# Short-channel swing and drain-induced barrier lowering from the natural length

A depleted channel of length $L$ with natural length $s$ has, in the limit of small drain bias, the subthreshold swing $S$ and the threshold shift per drain volt $R$

$$S=\frac{\ln(10)\,kT/q}{1-1/\cosh u},\qquad R=\frac{1}{2(\cosh u-1)},\qquad u=\frac{L}{2s}.$$

The second formula contains two responses: the drain lowers the barrier, and the gate must raise it again. An answer that contains the first response alone is wrong. This page works through that error for a model MoS₂ transistor at 77 K with $L$ = 10 nm and $s$ = 2 nm. The channel material enters both formulas through $s$.

## Model and conventions

**Voltages.** The gate voltage $V_g$ and the drain voltage $V_d\ge 0$ are measured from the source. The elementary charge $q$ is positive, so the conduction band edge lies at $-q\,p(x)$ plus a constant, where $p(x)$ is the electrostatic potential in the channel. The top of the electron barrier is therefore the minimum of $p$, called $p_m$. A rise of $p_m$ is a lowering of the barrier.

**Field equation.** The channel is a sheet of thickness $t_c$ and in-plane permittivity $\varepsilon_c$. Its potential is taken as uniform across the thickness, its lower face carries no normal displacement field, and its mobile charge is left out. The gate insulator has capacitance $C$ per area, $\sigma_f$ is a fixed, uniform sheet charge, and $V_0$ is the constant offset between gate voltage and gate potential. Gauss's law for a short slice of the sheet gives

$$-\varepsilon_c t_c\,p''+C\,(p-V_g+V_0)=\sigma_f .$$

Division by $C$ turns this into

$$p''=\frac{p-p_g}{s^2},\qquad s^2=\frac{\varepsilon_c t_c}{C},\qquad p_g=V_g-V_0+\frac{\sigma_f}{C}.$$

Hence $p_g$ follows the gate voltage one for one: $dp_g/dV_g=1$.

**Boundary values.** The contacts fix $p(0)=p_0$ at the source end and $p(L)=p_0+V_d$ at the drain end. Let $a=p_0-p_g$, with $a>0$. The solution is

$$p(x)=p_g+\frac{a\,\sinh\!\big((L-x)/s\big)+(a+V_d)\,\sinh(x/s)}{\sinh(L/s)} .$$

Each hyperbolic sine reproduces itself, divided by $s^2$, after two derivatives, and the two end values come out as required.

**Current.** Electrons cross the barrier without scattering. Those with energy above the top are transmitted, those below it are not, and their occupation follows Boltzmann statistics. The band shape at the top does not depend on bias. An electron at the top has energy $-q\,p_m$ plus a constant plus its kinetic energy, so the Boltzmann factor splits, and the flux from the source is

$$F=F_0\,e^{q p_m/kT},$$

with $F_0$ independent of $V_g$ and $V_d$. The flux from the drain is smaller by the factor $e^{-qV_d/kT}$. The net current is thus proportional to $F\,(1-e^{-qV_d/kT})$.

**Swing.** $S$ is the gate voltage step per decade of current at fixed $V_d$. The bracket in the current is then a constant, and

$$S=\ln(10)\,\frac{kT}{q}\left(\frac{\partial p_m}{\partial V_g}\right)^{-1}.$$

**Threshold.** The threshold voltage $V_t$ is the gate voltage at which $p_m$ reaches a chosen fixed value. This is the same as a fixed flux $F$ from the source. The definition keeps the factor $1-e^{-qV_d/kT}$, which changes with drain bias even when the barrier does not, out of the threshold shift. The coefficient $R=-dV_t/dV_d$ is taken at $V_d\to0$ and is positive when the threshold falls.

## Wrong attempt

> **Wrong.** Steps 1 to 3 hold. Step 4 is false, and so is the threshold shift that it delivers.

**Step 1: barrier top at zero drain bias.** With $V_d=0$ the potential is symmetric about the middle of the channel:

$$p(x)=p_g+a\,\frac{\cosh\!\big((x-L/2)/s\big)}{\cosh u}.$$

Its minimum is at $x=L/2$, where

$$p_m=p_g+\frac{p_0-p_g}{\cosh u}.$$

**Step 2: swing.** Differentiation at fixed $p_0$ gives the gate control

$$g=\frac{\partial p_m}{\partial V_g}=1-\frac{1}{\cosh u}.$$

For the model transistor $g$ = 0.837. The thermal factor $\ln(10)\,kT/q$ is 15.3 mV per decade, and the swing is $S$ = 18.3 mV per decade.

**Step 3: barrier lowering by the drain.** A small $V_d$ changes the potential at each point and also moves the minimum. The move does not contribute in first order, because $p'=0$ at the minimum. What remains is the change at $x=L/2$:

$$b=\frac{\partial p_m}{\partial V_d}=\frac{\sinh u}{\sinh 2u}=\frac{1}{2\cosh u}.$$

For the model transistor $b$ corresponds to 81.5 mV of barrier shift per volt of drain bias.

**Step 4: threshold shift (false).** "The drain has raised $p_m$ by $b\,V_d$. The gate has to take back this amount, so the threshold falls by $b\,V_d$."

$$R_{\text{wrong}}=b=\frac{1}{2\cosh u}$$

**Wrong answer:** a threshold shift of 81.5 mV per volt.

## The symptom

### The barrier does not come back

By definition, a gate step equal to the threshold shift returns the barrier top to its old height. This can be tested on the full solution, without a first-order expansion.

Write the potential as $p-p_g=A\,e^{x/s}+B\,e^{-x/s}$. The boundary values give

$$A=\frac{a+V_d-a\,e^{-L/s}}{2\sinh(L/s)},\qquad B=\frac{a\,e^{L/s}-a-V_d}{2\sinh(L/s)} .$$

For $a+V_d<a\cosh(L/s)$ both are positive and the minimum lies inside the channel. There the two exponential terms are equal, so the minimum of $p-p_g$ is $2\sqrt{AB}$:

$$M(a,V_d)=\frac{\sqrt{2a(a+V_d)\cosh(L/s)-a^2-(a+V_d)^2}}{\sinh(L/s)} .$$

Now raise the drain from zero to $V_d$ and lower the gate by $y\,V_d$. The gate step turns $a$ into $a+yV_d$. The barrier top changes by

$$\Delta p_m=M(a+yV_d,\,V_d)-y\,V_d-\frac{a}{\cosh u}.$$

Take an assumed starting value $a$ = 0.4 V and a drain step of 10 mV. The attempt prescribes a gate step of 0.815 mV. Inserting it leaves $\Delta p_m$ = 0.128 mV, which is not zero. The barrier is still too low, and the flux from the source is still 1.94 percent above its old value.

The gate step that does restore the barrier is the root of $\Delta p_m=0$. It is 0.968 mV, larger than the prescribed one.

### The short-channel limit is impossible

Let $L/s\to0$ after the limit $V_d\to0$ has been taken. Then $\cosh u\to1$, and the gate control $g$ tends to zero: a given gate step moves the barrier less and less. The drain response $b$ tends to $1/2$. Compensating a finite barrier shift with a vanishing gate control takes a gate step that grows without bound. The wrong formula instead gives a threshold shift of half a volt per drain volt in this limit.

### A long channel hides the error

For $u\to\infty$ the gate control tends to one. The wrong and the right coefficient then have the ratio one, and both approach $e^{-u}$. Agreement in this limit therefore does not confirm step 4.

## The faulty line

The faulty line is the sentence "The gate has to take back this amount, so the threshold falls by $b\,V_d$." Its first half is right if "this amount" means a change of $p_m$. Its second half treats the same amount as a change of $V_g$.

The two are equal if $\partial p_m/\partial V_g=1$. Step 2 of the same attempt found $\partial p_m/\partial V_g=1-1/\cosh u$, which is below one for every finite $L/s$. The attempt thus uses the reduced gate control in the swing and drops it in the threshold shift.

The units do not reveal the confusion, since $p_m$ and $V_g$ are both in volts. Names do:

- $b=\partial p_m/\partial V_d$ at fixed gate voltage is the **barrier shift** per drain volt.
- $R=-\partial V_g/\partial V_d$ at fixed $p_m$ is the **threshold shift** per drain volt.

## Mended derivation

Steps 1 to 3 stay. The new step 4 starts from the definition of the threshold. Along the line of constant barrier height,

$$0=dp_m=\frac{\partial p_m}{\partial V_g}\,dV_t+\frac{\partial p_m}{\partial V_d}\,dV_d=g\,dV_t+b\,dV_d .$$

Solving for the threshold shift gives

$$R=-\frac{dV_t}{dV_d}=\frac{b}{g}.$$

Insert the two responses:

$$R=\frac{1/(2\cosh u)}{1-1/\cosh u}=\frac{1}{2(\cosh u-1)} .$$

For the model transistor this is 97.42 mV per volt.

**Check against the full solution.** With a drain step of 0.04 mV and the same assumed $a$, the root of $\Delta p_m=0$ corresponds to 97.42 mV of gate step per volt of drain step. With the larger step of 10 mV it corresponds to 96.81 mV per volt. The formula is the limit of this ratio for a vanishing drain step.

**Check against the swing.** Let $S_\infty=\ln(10)\,kT/q$ be the swing for $u\to\infty$. From $S/S_\infty=1/g$ follows

$$\frac{S}{S_\infty}-1=\frac{1-g}{g}=\frac{1}{\cosh u-1},$$

and therefore

$$R=\frac12\left(\frac{S}{S_\infty}-1\right).$$

The relation contains neither $L$ nor $s$. It tests a pair of calculated values for $S$ and $R$ within this model. For the model transistor $S/S_\infty$ = 1.195, and half its excess over one is 0.09742, in agreement with $R$. The wrong coefficient fails the test, because $b=\tfrac12(1-S_\infty/S)$.

**Temperature.** $S$ is proportional to $T$ at fixed $L/s$. $R$ follows from the field equation and a fixed barrier height, and it contains no temperature. Cooling the model transistor at fixed $s$ therefore reduces its swing and leaves its threshold shift per drain volt as it is.

The new step 4, the division of the barrier shift $b$ by the gate control $g$, is plotted here against the channel length at fixed $s$ = 2 nm. In short channels the threshold shift $R$ rises far above $b$, while in long channels the two curves merge.

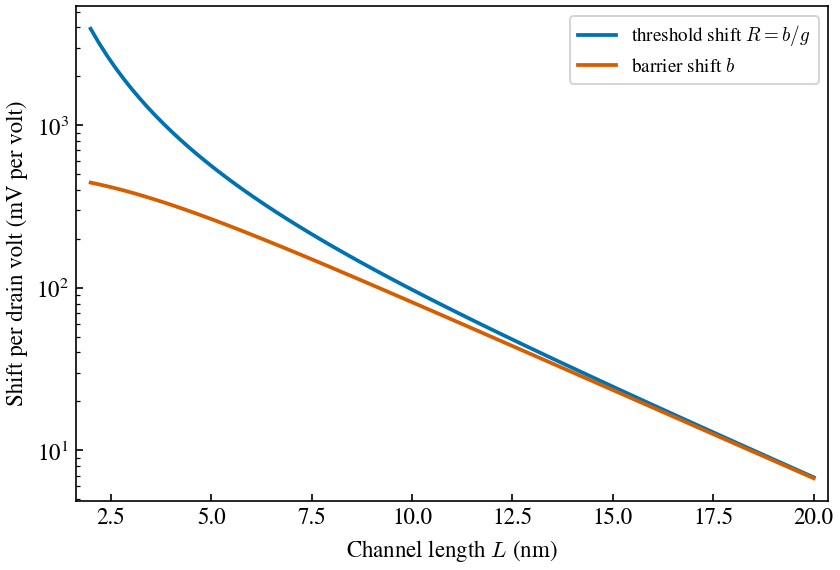

## Size of the error

The wrong coefficient is $b=gR$. Relative to the right one, it is too small by the fraction

$$\frac{R-b}{R}=1-g=\frac{1}{\cosh u}.$$

The absolute error is

$$R-b=\frac{1}{2\cosh u\,(\cosh u-1)} .$$

In the setting of this page:

| Quantity | Value |
|---|---|
| Wrong threshold shift, $b$ | 81.5 mV per volt |
| Right threshold shift, $R$ | 97.4 mV per volt |
| Absolute error, $R-b$ | 15.9 mV per volt |
| Relative error, $1/\cosh u$ | 16.3 percent |

The relative error falls with growing channel length. At the same $s$ and the same temperature:

| $L$ (nm) | $S$ (mV per decade) | $b$ (mV per volt) | $R$ (mV per volt) | Relative error (percent) |
|---|---|---|---|---|
| 6 | 26.6 | 213 | 370 | 42.5 |
| 10 | 18.3 | 81.5 | 97.4 | 16.3 |
| 16 | 15.9 | 18.3 | 19.0 | 3.66 |

### What the slip does to a chosen channel length

Suppose the threshold shift may not exceed a limit $R_{\max}<1/2$. The right formula decreases with $L$, so the shortest permitted channel is

$$L_{\min}=2s\,\operatorname{arcosh}\!\left(1+\frac{1}{2R_{\max}}\right).$$

The wrong formula gives

$$L_{\text{wrong}}=2s\,\operatorname{arcosh}\!\left(\frac{1}{2R_{\max}}\right),$$

which is shorter. A channel of this length has $\cosh u=1/(2R_{\max})$, and its true coefficient is

$$R(L_{\text{wrong}})=\frac{R_{\max}}{1-2R_{\max}}>R_{\max}.$$

For a limit of 50 mV per volt and $s$ = 2 nm, the right length is 12.36 nm and the wrong one is 11.97 nm. The shorter channel has a threshold shift of 55.6 mV per volt and misses the limit.

## Procedure for a new calculation

1. Compute $u=L/(2s)$ and the gate control $g=1-1/\cosh u$.
2. Compute the swing as $\ln(10)\,(kT/q)/g$.
3. Compute the barrier shift per drain volt as $b=1/(2\cosh u)$ and label it as a barrier shift.
4. Divide by $g$ to obtain the threshold shift per drain volt.
5. Test the pair with $R=\tfrac12(S/S_\infty-1)$.

These steps rest on the premises stated above: a depleted channel that obeys the field equation with constant $s$, fixed contact potentials, thermionic flux with Boltzmann occupation, a threshold defined by a fixed barrier height, and the limit of small drain bias.